## Photon requirement and optimum attenuation for a void in absorption radiography

A void inside an absorbing layer removes material from the beam path, so more photons reach the detector behind it. The void can be detected when this excess is large enough compared with the statistical fluctuation of the count. Strong attenuation gives each micrometre of missing material a large contrast but leaves few photons to count; weak attenuation does the reverse. The derivation below finds the number of incident photons required and the attenuation that minimises it.

### Premises and conventions

1. A parallel, monochromatic X-ray beam of photon energy $E$ crosses a uniform layer of thickness $T$ at normal incidence. The linear attenuation coefficient of the layer is $\mu(E)>0$.
2. The void has length $h$ along the beam, with $0<h<T$, and covers the whole area of one detector pixel. It does not attenuate.
3. The number of photons incident on the area of one pixel is Poisson distributed with mean $N_0$. The photons interact with the layer independently of one another.
4. The detector counts every photon that crosses the layer without interaction, and no others. It adds no noise.
5. The background is known: the mean count $B$ of a pixel without a void is given, and does not have to be estimated from the same image.
6. The signal-to-noise ratio $k$ is the mean excess count caused by the void, divided by the standard deviation of the count without a void.

The dimensionless product $\tau=\mu T$ is the optical depth of the layer.

### Mean count and its fluctuation

The probability that a photon interacts in a path element $dx$ is $\mu\,dx$. The probability $P(x)$ that it has survived to depth $x$ therefore obeys

$$
\frac{dP}{dx}=-\mu P,\qquad P(0)=1,\qquad\text{so}\qquad P(x)=e^{-\mu x}.
$$

Without a void the path in the material is $T$, and the survival probability is $p=e^{-\mu T}$. With the void the path is $T-h$, and the probability is $e^{-\mu(T-h)}$.

The distribution of the transmitted number $n$ follows by summing over the number $j$ of photons that are lost. The incident number is then $n+j$, and

$$
\begin{aligned}
\Pr(n)&=\sum_{j=0}^{\infty}e^{-N_0}\frac{N_0^{\,n+j}}{(n+j)!}\,\frac{(n+j)!}{n!\,j!}\,p^n(1-p)^j\\
&=e^{-N_0}\frac{(N_0p)^n}{n!}\sum_{j=0}^{\infty}\frac{[N_0(1-p)]^j}{j!}
=e^{-N_0p}\frac{(N_0p)^n}{n!}.
\end{aligned}
$$

The last step uses the exponential series, whose sum is $e^{N_0(1-p)}$. The transmitted number is thus again Poisson distributed, with mean $N_0p$. The variance of a Poisson distribution equals its mean, so a pixel without a void has

$$
B=N_0e^{-\mu T},\qquad \sigma_B=\sqrt{B}=\sqrt{N_0}\,e^{-\mu T/2}.
$$

### The photon requirement

The mean excess count in the pixel with the void is

$$
S=N_0e^{-\mu(T-h)}-N_0e^{-\mu T}=N_0e^{-\mu T}\left(e^{\mu h}-1\right).
$$

Because the background is known, subtracting it adds no variance. The signal-to-noise ratio is

$$
k=\frac{S}{\sigma_B}=\sqrt{N_0}\,e^{-\mu T/2}\left(e^{\mu h}-1\right).
$$

Squaring and solving for $N_0$ gives the requirement for any void length allowed by the premises:

$$
N_0^{\text{full}}=\frac{k^2e^{\mu T}}{\left(e^{\mu h}-1\right)^2}.
$$

For a small void, meaning $\mu h\ll1$, the expansion $e^{\mu h}-1=\mu h+\tfrac12(\mu h)^2+\dots$ is kept to its first term. This yields

$$
\boxed{N_0=\frac{k^2e^{\mu T}}{(\mu h)^2}}
$$

The direction and a bound of the error follow from the integral

$$
e^{x}-1=\int_0^x e^u\,du,\qquad x=\mu h>0 .
$$

The integrand lies between $1$ and $e^x$, so $x<e^x-1<xe^x$. Dividing the two requirements gives

$$
1<\frac{N_0}{N_0^{\text{full}}}=\left(\frac{e^{\mu h}-1}{\mu h}\right)^2<e^{2\mu h}.
$$

The small-void formula therefore asks for more photons than the full expression, and the ratio tends to 1 as $\mu h\to0$.

### The optimum attenuation

Let $T$, $h$ and $k$ be fixed, and let the photon energy be adjustable. Under the premises, $E$ enters the requirement only through $\mu(E)$. Writing $\mu=\tau/T$ separates the geometry from the attenuation:

$$
N_0=k^2\left(\frac{T}{h}\right)^2\frac{e^{\tau}}{\tau^2}.
$$

The logarithm is increasing, so $N_0$ is smallest where

$$
g(\tau)=\ln\frac{e^\tau}{\tau^2}=\tau-2\ln\tau
$$

is smallest. Its derivatives are

$$
g'(\tau)=1-\frac{2}{\tau},\qquad g''(\tau)=\frac{2}{\tau^2}>0 .
$$

The first derivative vanishes at $\tau=2$. Since $g$ is convex for all $\tau>0$, this stationary point is the global minimum. Hence

$$
\boxed{\mu T=2,\qquad N_{0,\min}=\frac{k^2e^2T^2}{4h^2}}
$$

The minimum is reached if the source offers an energy at which $\mu(E)=2/T$. If the available optical depths form a closed interval that does not contain 2, the convexity of $g$ makes the end of the interval nearest to 2 the best choice.

At the optimum the layer transmits the fraction $e^{-2}$ of the photons. The mean background count is then $B=k^2T^2/(4h^2)$. Halving the void length at fixed $T$ and $k$ multiplies both the incident number and this count by four.

The cost of missing the optimum follows from setting $\tau=2+\delta$:

$$
\frac{N_0}{N_{0,\min}}=e^{\delta}\left(1+\frac{\delta}{2}\right)^{-2}
=\left(1+\delta+\frac{\delta^2}{2}+\dots\right)\left(1-\delta+\frac{3\delta^2}{4}+\dots\right)
=1+\frac{\delta^2}{4}+O(\delta^3).
$$

The terms linear in $\delta$ cancel, as they must at a minimum, and a small error in the optical depth raises the photon requirement in second order.

### The optimum for a void of finite length

The full requirement can be minimised in the same way. Its logarithm, apart from the constant $\ln k^2$, is

$$
G(\mu)=\mu T-2\ln\left(e^{\mu h}-1\right).
$$

Differentiation gives

$$
G'(\mu)=T-\frac{2h}{1-e^{-\mu h}},\qquad
G''(\mu)=\frac{2h^2e^{-\mu h}}{\left(1-e^{-\mu h}\right)^2}>0 .
$$

The condition $G'=0$ reads $1-e^{-\mu h}=2h/T$. It has a solution with finite positive $\mu$ if $h<T/2$. With $r=h/T$ the solution is

$$
\mu T=-\frac{\ln(1-2r)}{r}=2+2r+\frac{8r^2}{3}+\dots
$$

All terms of this series are positive, so the optimum optical depth of a finite void lies above 2 and tends to 2 as $r\to0$.

For the value at the minimum, $e^{\mu h}=1/(1-2r)$ gives

$$
e^{\mu h}-1=\frac{2r}{1-2r},\qquad
e^{\mu T}=\left(e^{\mu h}\right)^{1/r}=(1-2r)^{-1/r}.
$$

Inserting both in the full requirement yields

$$
N_{0,\min}^{\text{full}}=\frac{k^2}{4r^2}(1-2r)^{2-1/r}.
$$

Since $(1-2r)^{-1/r}\to e^2$ for $r\to0$, this expression approaches the small-void minimum.

How does the length of the void change the photon requirement and its optimum? The plot shows the requirement, divided by $k^2(T/h)^2$, against the optical depth for the small-void formula and for the full expression at fixed $h/T=1/10$ and $1/5$. The longer the void relative to the layer, the further the full curve lies below the small-void curve, and its minimum moves from $\mu T=2$ towards larger optical depth, reaching 2.55 for $h/T=1/5$.

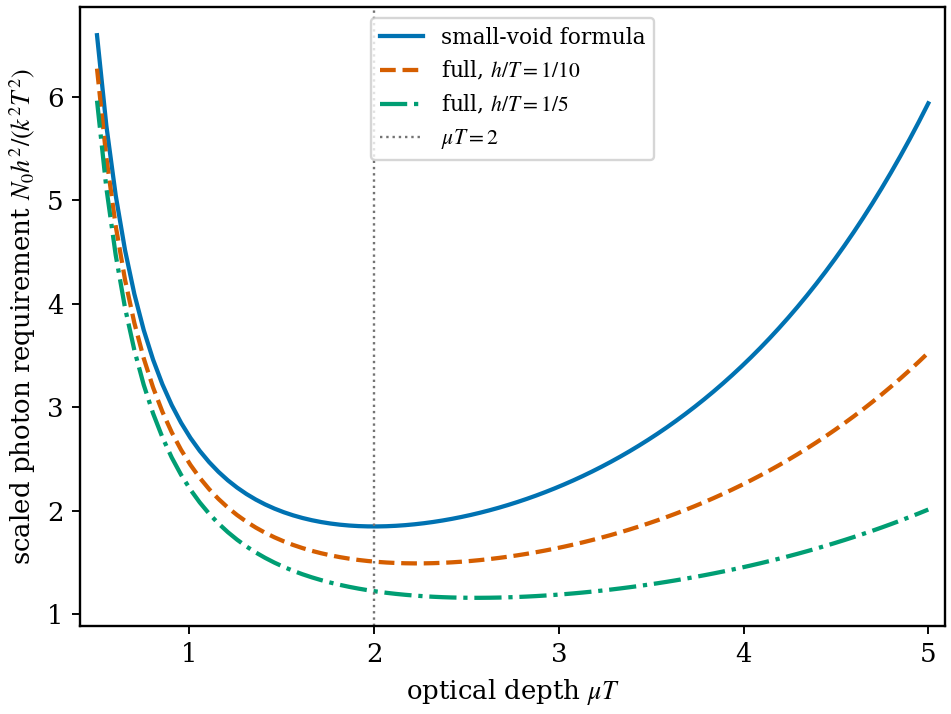

### Two changes of the premises

**Background taken from reference pixels.** Suppose that $B$ is not known but is estimated as the average of $m$ independent pixels without voids. The estimate has variance $B/m$. The difference between the count of a test pixel without a void and the estimate has variance $B(1+1/m)$. The requirement becomes

$$
N_0=\left(1+\frac1m\right)\frac{k^2e^{\mu T}}{(\mu h)^2}.
$$

The new factor does not depend on $\mu$, so the optimum stays at $\mu T=2$. With one reference pixel the photon number doubles, and for $m\to\infty$ the result for a known background returns.

**Further layers in the beam.** A die attach lies between a chip and a substrate. Let these uniform layers together have the optical depth $q\mu T$, where $q\ge0$ does not depend on energy in the range considered. They reduce the background count and the excess count by the same factor $e^{-q\mu T}$. The signal-to-noise ratio falls by the square root of this factor, and

$$
N_0=\frac{k^2e^{(1+q)\mu T}}{(\mu h)^2}.
$$

Setting the derivative of $(1+q)\tau-2\ln\tau$ to zero gives $(1+q)\mu T=2$. It is then the total optical depth of the stack that equals 2, and the minimum photon number grows by the factor $(1+q)^2$.

### Illustration: a void in a sintered Ag die attach

Consider a model of a sintered Ag layer of thickness $T=50$ µm, without chip and substrate in the beam ($q=0$). A void of length $h=2$ µm is to be detected at $k=5$ against a known background. The fine pores of the sintered material are averaged into a uniform attenuation coefficient. For photon energies from 10 keV to 20 keV, the limits of the assumed model range, this coefficient is assumed to follow

$$
\mu(E)=\mu_{\text{ref}}\left(\frac{E_{\text{ref}}}{E}\right)^3,
$$

with the assumed values $E_{\text{ref}}=20$ keV and $\mu_{\text{ref}}=150$ cm⁻¹. The energies and photon numbers below are results of this model.

**Optimum energy.** The condition $\mu T=2$ requires $\mu=2/T=400$ cm⁻¹. Solving the power law for the energy gives

$$
E_{\text{opt}}=E_{\text{ref}}\left(\frac{\mu_{\text{ref}}T}{2}\right)^{1/3},
$$

which is 14.4 keV and lies inside the model range.

**Photon number.** The small-void minimum $k^2e^2T^2/(4h^2)$ is 2.89 × 10⁴ incident photons per pixel. The same formula at the two ends of the range shows the cost of a poor choice of energy:

| Photon energy (keV) | $\mu T$ | $N_0$ per pixel | $N_0/N_{0,\min}$ |
|---|---|---|---|
| 10 | 6 | 1.75 × 10⁵ | 6.07 |
| 14.4 | 2 | 2.89 × 10⁴ | 1 |
| 20 | 0.750 | 5.88 × 10⁴ | 2.04 |

At the lower energy too few photons cross the layer; at the upper energy the void changes the transmission too little.

**Check with the counts.** At the optimum energy, $N_{0,\min}$ incident photons give a mean background of $B=3910$ counts with a standard deviation of 62.5 counts. The void adds $S=B(e^{\mu h}-1)=325$ counts. The ratio is 5.21, which exceeds the demanded $k=5$ because the small-void formula overestimates the requirement.

**Finite void length.** Here $\mu h=0.0800$. At $\mu T=2$ the full expression requires 2.663 × 10⁴ photons per pixel. Its own minimum lies at $\mu T=2.08$ and requires 2.659 × 10⁴ photons. For this model layer, the choice $\mu T=2$ therefore costs 0.17 percent more photons than the optimum for the finite void.